# The minimum of the deoxidation curve

**Conventions.** A solid oxide M$_m$O$_n$ is in contact with a liquid metal that dissolves M and O. Temperature and pressure are fixed.

- $x=[\%\mathrm M]$ and $y=[\%\mathrm O]$ are the masses of dissolved M and O relative to the mass of solvent metal, in percent. They enter formulas as pure numbers. Problems 1 to 5 use the form of the activity coefficients alone, so they hold equally if percent of the whole melt is meant.
- Activities are Henrian: $a_\mathrm M=f_\mathrm M x$ and $a_\mathrm O=f_\mathrm O y$, with $f\to1$ at infinite dilution.
- First-order form: $\log_{10} f_i=\sum_j e_i^j[\%j]$. The superscript names the solute that acts, the subscript the solute acted upon.
- $L=\ln 10$. The solid oxide is pure, with activity 1.

## Problem 1. The saturation curve

Write the equilibrium M$_m$O$_n$(s) $=m[\mathrm M]+n[\mathrm O]$ as a relation between $x$ and $y$.

**Solution.** Equilibrium requires $\mu_{\rm oxide}=m\mu_\mathrm M+n\mu_\mathrm O$. With $\mu_i=\mu_i^\circ+RT\ln a_i$ this gives

$$a_\mathrm M^m\,a_\mathrm O^n=K,\qquad RT\ln K=\mu_{\rm oxide}-m\mu_\mathrm M^\circ-n\mu_\mathrm O^\circ .$$

Take the decadic logarithm, insert the first-order form, and collect the terms in $x$ and in $y$:

$$m\log_{10}x+n\log_{10}y+Ax+By=\log_{10}K, \tag{1}$$

$$A=m\,e_\mathrm M^\mathrm M+n\,e_\mathrm O^\mathrm M,\qquad B=m\,e_\mathrm M^\mathrm O+n\,e_\mathrm O^\mathrm O .$$

$A$ collects what dissolved M does to both activities. $B$ collects what dissolved oxygen does.

## Problem 2. Where the curve is level

Find the points of (1) with $dy/dx=0$ and decide whether they are minima.

**Solution.** Differentiate (1) along the curve:

$$\frac{m}{Lx}+A+\left(\frac{n}{Ly}+B\right)\frac{dy}{dx}=0
\;\Rightarrow\;
\frac{dy}{dx}=-\frac{y}{x}\,\frac{m+LAx}{n+LBy}, \tag{2}$$

provided $n+LBy\neq0$. The slope vanishes where $m+LAx=0$:

$$\boxed{[\%\mathrm M]^*=x^*=-\frac{m}{L\,(m\,e_\mathrm M^\mathrm M+n\,e_\mathrm O^\mathrm M)}} \tag{3}$$

This is a positive content if and only if $A<0$. For $A\ge0$ the numerator in (2) stays positive and the curve has no level point.

$B$ does not enter (3): the oxygen terms multiply $dy/dx$, which is zero there. $K$ does not enter either.

For the type of the level point, differentiate once more and set $dy/dx=0$:

$$\frac{d^2y}{dx^2}\bigg|_{x^*}=\frac{m\,y}{x^{*2}\,(n+LBy)} . \tag{4}$$

- If $B\ge0$, this is positive: a minimum.
- If $B<0$, define $y_0=-n/(LB)$. The point is a minimum for $y<y_0$ and a maximum for $y>y_0$.

So $A<0$ fixes the position. Whether the curve has a point at that position is the next question.

## Problem 3. Does the curve reach $x^*$?

For $A<0$, find the oxygen content at $x^*$ and the condition on $K$ for it to exist.

**Solution.** From (3), $LAx^*=-m$, so the M terms of (1) contribute the factor $(x^*/e)^m$:

$$\left(\frac{x^*}{e}\right)^{m} y^n\,10^{By}=K . \tag{5}$$

*Case $B\ge0$.* The left side rises from 0 without bound as $y$ grows. There is one solution for every $K$, and it is a minimum. For $B=0$ it is $y_{\min}=K^{1/n}(e/x^*)^{m/n}$.

*Case $B<0$.* Put $u=y/y_0$. Then $10^{By}=e^{-nu}$, and (5) becomes

$$u\,e^{-u}=q,\qquad q=\frac{K^{1/n}}{y_0}\left(\frac{e}{x^*}\right)^{m/n}. \tag{6}$$

The function $ue^{-u}$ rises to $1/e$ at $u=1$ and then falls. Hence (6) has two solutions if $q<1/e$ and none if $q>1/e$. In terms of $K$, two solutions require

$$K<K_{\max}=\left(\frac{x^*}{e}\right)^{m}\left(\frac{y_0}{e}\right)^{n}. \tag{7}$$

The smaller solution has $u<1$ and is the minimum, $y_{\min}=-y_0W_0(-q)$, with $W_0$ the principal branch of the Lambert function. The larger one has $u>1$ and is a maximum.

$K_{\max}$ has a second meaning. The activity product is $x^m10^{Ax}\cdot y^n10^{By}$. The first factor is largest at $x^*$, the second at $y_0$, and the product of these largest values is $K_{\max}$. If $K>K_{\max}$, no composition whatever satisfies (1).

**Existence, complete:** a minimum requires $A<0$, and in addition $K<K_{\max}$ if $B<0$.

## Problem 4. Numbers for a model oxide M$_2$O$_3$

Assumed parameters: $A$ = −0.8, $B$ = −5, $K$ = 10⁻⁵. Find the level points.

**Solution.** Here $m=2$, $n=3$.

- Position, from (3): $x^*$ = 1.09 %.
- Oxygen scale: $y_0=-3/(LB)$ = 0.261 %.
- Bound, from (7): $K_{\max}$ = 1.41 × 10⁻⁴. The assumed $K$ lies below it, so level points exist.
- Equation (6) has $q$ = 0.152, with roots $u$ = 0.183 and $u$ = 2.97.

The minimum is at $y$ = 0.0477 %, the maximum at $y$ = 0.774 %, both at the same $x^*$.

## Problem 5. The power law on the low-M side

When does (1) reduce to $y\propto x^{-m/n}$?

**Solution.** Solve (1) for the factor $y$ that stands in the logarithm:

$$y=K^{1/n}\,x^{-m/n}\,10^{-(Ax+By)/n}. \tag{8}$$

The power law holds when the last factor is close to 1, which is ensured if both $|Ax|\ll1$ and $|By|\ll1$. For $A<0$ the first condition means $x\ll x^*$. If $B=0$, this is sufficient.

For $A<0$ and $B<0$ use the scaled contents $s=x/x^*$ and $u=y/y_0$. Then (1) and (8) read

$$s^m u^n e^{-ms-nu}=\kappa,\qquad \kappa=\frac{K}{x^{*m}y_0^{\,n}}, \tag{9}$$

$$y=K^{1/n}x^{-m/n}\,e^{(m/n)s+u},\qquad
\frac{d\ln y}{d\ln x}=-\frac mn\,\frac{1-s}{1-u}. \tag{10}$$

Going to small $s$ on the branch $u<1$ makes $u$ grow, so $s\ll1$ alone does not give the power law. Both $s\ll1$ and $u\ll1$ are needed, and by (9) they can hold together only if $\kappa\ll1$.

Exponents inside that window:

| Oxide | $m$ | $n$ | exponent $-m/n$ |
|---|---|---|---|
| M$_2$O | 2 | 1 | $-2$ |
| MO | 1 | 1 | $-1$ |
| M$_2$O$_3$ | 2 | 3 | $-2/3$ |
| MO$_2$ | 1 | 2 | $-1/2$ |

**How close does an MO oxide come?** For $m=n=1$, (9) gives $su=\kappa e^{\sigma}$ with $\sigma=s+u$, and (10) gives $xy/K=e^{\sigma}$. Since $su\le\sigma^2/4$,

$$\frac{\sigma}{2}\,e^{-\sigma/2}\ge\sqrt\kappa .$$

Let $z_c=-W_0(-\sqrt\kappa)$ be the smaller root of $ze^{-z}=\sqrt\kappa$. Then $\sigma\ge2z_c$, with equality at $s=u=z_c$. Therefore

$$\frac{xy}{K}\ \ge\ e^{2z_c} \tag{11}$$

on the whole curve. The ideal product $xy=K$ is missed by at least this factor.

## Problem 6. Reciprocity and stability

Relate $e_\mathrm M^\mathrm O$ to $e_\mathrm O^\mathrm M$. Then, for $m=n=1$ and $e_\mathrm M^\mathrm M=e_\mathrm O^\mathrm O=0$, test whether the melt is stable at the two level points.

**Solution.** Let $N_i$ be the amounts of solute, $W_i$ the molar masses, and hold the mass of solvent fixed. On the solvent basis $[\%i]=c\,W_iN_i$ with one common constant $c$. So

$$\frac{\partial\mu_i}{\partial N_j}=RT\,c\,W_j\,\frac{\partial\ln a_i}{\partial[\%j]} .$$

Both mixed derivatives are second derivatives of the same Gibbs energy, hence equal:

$$W_\mathrm O\,e_\mathrm M^\mathrm O=W_\mathrm M\,e_\mathrm O^\mathrm M . \tag{12}$$

The two cross coefficients have the same sign. With zero self-coefficients and $m=n=1$, $A=e_\mathrm O^\mathrm M$ and $B=e_\mathrm M^\mathrm O$. So $A<0$ implies $B<0$, and condition (7) applies.

Local stability against composition fluctuations requires the matrix $\partial\mu_i/\partial N_j$ to be positive definite. Up to the factor $RTc$ it is

$$\begin{pmatrix} W_\mathrm M/x & LB\,W_\mathrm O\\ LA\,W_\mathrm M & W_\mathrm O/y\end{pmatrix},\qquad
\det=W_\mathrm MW_\mathrm O\left(\frac1{xy}-L^2AB\right).$$

The diagonal is positive. With $x^*=-1/(LA)$ and $y_0=-1/(LB)$ the determinant is positive if and only if

$$xy<x^*y_0,\quad\text{that is}\quad su<1 . \tag{13}$$

At $x=x^*$ this reads $y<y_0$. The minimum lies in the stable region and the maximum in the unstable one. At $K=K_{\max}$ they merge at $s=u=1$, on the stability limit.

## Problem 7. A second-order term

Keep $m=n=1$, zero self-coefficients and $A<0$. Add $r x^2$ with $r>0$ to $\log_{10}f_\mathrm O$. When does the minimum disappear?

**Solution.** The mixed derivatives must remain equal. With $\log_{10}f_\mathrm O=Ax+rx^2$, this requires

$$W_\mathrm O\frac{\partial\log_{10}f_\mathrm M}{\partial y}=W_\mathrm M\,(A+2rx).$$

Take the solution without further terms in $x$ alone:

$$\log_{10}f_\mathrm M=By+2r\,\frac{W_\mathrm M}{W_\mathrm O}\,xy .$$

Keep $x^*=-1/(LA)$ and $y_0=-1/(LB)$ as scales. By (12), $y_0W_\mathrm M/W_\mathrm O=x^*$. The saturation curve becomes

$$\ln s+\ln u-s-u+\rho s^2+2\rho su=\ln\kappa,\qquad \rho=\frac{r\,x^*}{|A|}=\frac{r}{LA^2}. \tag{14}$$

$\rho$ is the size of the second-order term in $\log_{10}f_\mathrm O$ relative to the first-order term, taken at $x^*$.

A level point needs a vanishing derivative with respect to $s$ at fixed $u$:

$$\frac1s+2\rho s+2\rho u=1 .$$

The inequality of arithmetic and geometric means gives $1/s+2\rho s\ge2\sqrt{2\rho}$, and $2\rho u>0$. The left side therefore exceeds 1 at every composition if $2\sqrt{2\rho}\ge1$:

$$\rho\ge\frac18\quad\Longleftrightarrow\quad r\ge\frac{LA^2}{8}\quad\Rightarrow\quad\text{no level point, for any }K. \tag{15}$$

For $u<1$ the derivative of (14) with respect to $u$, $1/u-1+2\rho s$, is positive. So under (15) $y$ falls strictly with $x$ on the part of the curve with $y<y_0$.

A second-order term of one eighth of the first-order term at $x^*$ is thus sufficient to remove the minimum. By (3), the first-order term of $\ln f_\mathrm O$ at $x^*$ is $LAx^*=-1$ for every $A<0$, while the second-order term there is $Lrx^{*2}=r/(LA^2)=\rho$. At fixed $r$, a stronger interaction therefore moves $x^*$ to lower content and makes the second-order term there smaller, as $1/A^2$.

## Problem 8. CaO in liquid iron

Apply the chain to CaO(s) $=[\mathrm{Ca}]+[\mathrm O]$ in liquid Fe, with a strongly negative interaction. The solution parameters are those of a model:

- assumed $e_\mathrm O^{\mathrm{Ca}}$ = −300 per percent, and $e_{\mathrm{Ca}}^{\mathrm{Ca}}=e_\mathrm O^\mathrm O=0$ assumed;
- assumed $K$ = 10⁻⁸;
- for part (c), assumed $r$ = 40000 per percent squared;
- for part (d), a larger assumed constant $K'$ = 10⁻⁶.

The atomic masses are 40.078 amu for Ca and 15.999 amu for O.

**(a) First-order minimum.** Reciprocity (12) gives $e_{\mathrm{Ca}}^\mathrm O$ = −752 per percent. With $m=n=1$, $A=e_\mathrm O^{\mathrm{Ca}}$ and $B=e_{\mathrm{Ca}}^\mathrm O$:

$$x^*=-\frac{1}{L\,e_\mathrm O^{\mathrm{Ca}}},\qquad y_0=-\frac1{L\,e_{\mathrm{Ca}}^\mathrm O},\qquad K_{\max}=\frac{x^*y_0}{e^2}.$$

- $x^*$ = 0.00145 % Ca
- $y_0$ = 5.78 × 10⁻⁴ % O
- $K_{\max}$ = 1.13 × 10⁻⁷

$K<K_{\max}$, so the minimum exists within the first-order form. Equation (6) gives $u$ = 0.0336 and $y_{\min}$ = 1.94 × 10⁻⁵ % O. By (13) the melt is stable there.

**(b) Power law.** Equation (9) gives $\kappa$ = 0.0120, hence $z_c$ = 0.124. By (11), $xy/K$ is nowhere on the curve below 1.28. The closest approach is at $x$ = 1.79 × 10⁻⁴ % Ca, where (10) gives the logarithmic slope $-1$. The slope is ideal at that point while the product $xy$ is not.

**(c) Second-order term.** The threshold (15) is $LA^2/8$ = 2.59 × 10⁴ per percent squared. The assumed $r$ exceeds it, with $\rho$ = 0.193. The minimum must vanish. Solving (9) and (14) for the root $u<1$ gives:

| $x/x^*$ | $y$ in %, first order | $y$ in %, with $r$ |
|---|---|---|
| 1/2 | 2.37 × 10⁻⁵ | 2.24 × 10⁻⁵ |
| 1 | 1.94 × 10⁻⁵ | 1.57 × 10⁻⁵ |
| 2 | 2.67 × 10⁻⁵ | 1.18 × 10⁻⁵ |
| 3 | 5.05 × 10⁻⁵ | 8.12 × 10⁻⁶ |

The first-order column passes through its minimum at $x^*$ and rises again. The last column keeps falling. At $x^*$ itself the two oxygen contents differ by the factor 0.811, yet one curve has a minimum there and the other has none.

Does the oxygen content turn upward beyond $x^*$, or does it keep falling? The plot shows the branch $u<1$ in first order and with the second-order term, together with the power law $y=K/x$, for $K$ = 10⁻⁸, $e_\mathrm O^{\mathrm{Ca}}$ = −300 per percent and, in the second-order curve, $r$ = 40000 per percent squared. Only the first-order curve turns upward at $x^*$; the curve with $r$ falls throughout, and both stay above the power law over the range shown.

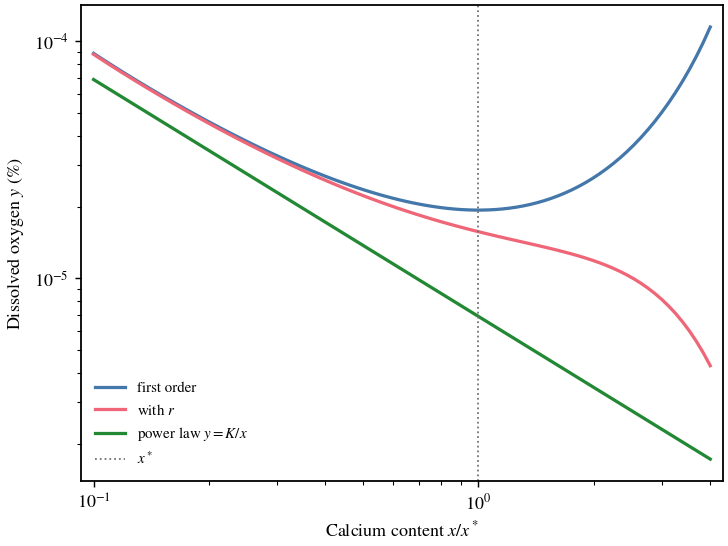

**(d) Larger equilibrium constant.** Replace $K$ by $K'$ and return to the first-order form. Now $K_{\max}/K'$ = 0.113, which is below 1. The activity product cannot reach $K'$ at any composition, so (1) has no solution: the first-order melt never saturates with CaO. Formula (3) still returns the same $x^*$, since it does not contain $K$, but no curve passes through it.

**Result.** For this model the first-order form fails in two separate ways. With $K'$ it has no saturation curve. With $K$ it has a minimum at $x^*$, which the assumed second-order term removes. A value of $[\%\mathrm{Ca}]^*$ from (3) therefore marks a minimum of the oxygen content only after two checks: $K<K_{\max}$, and higher-order terms that leave the level point in place.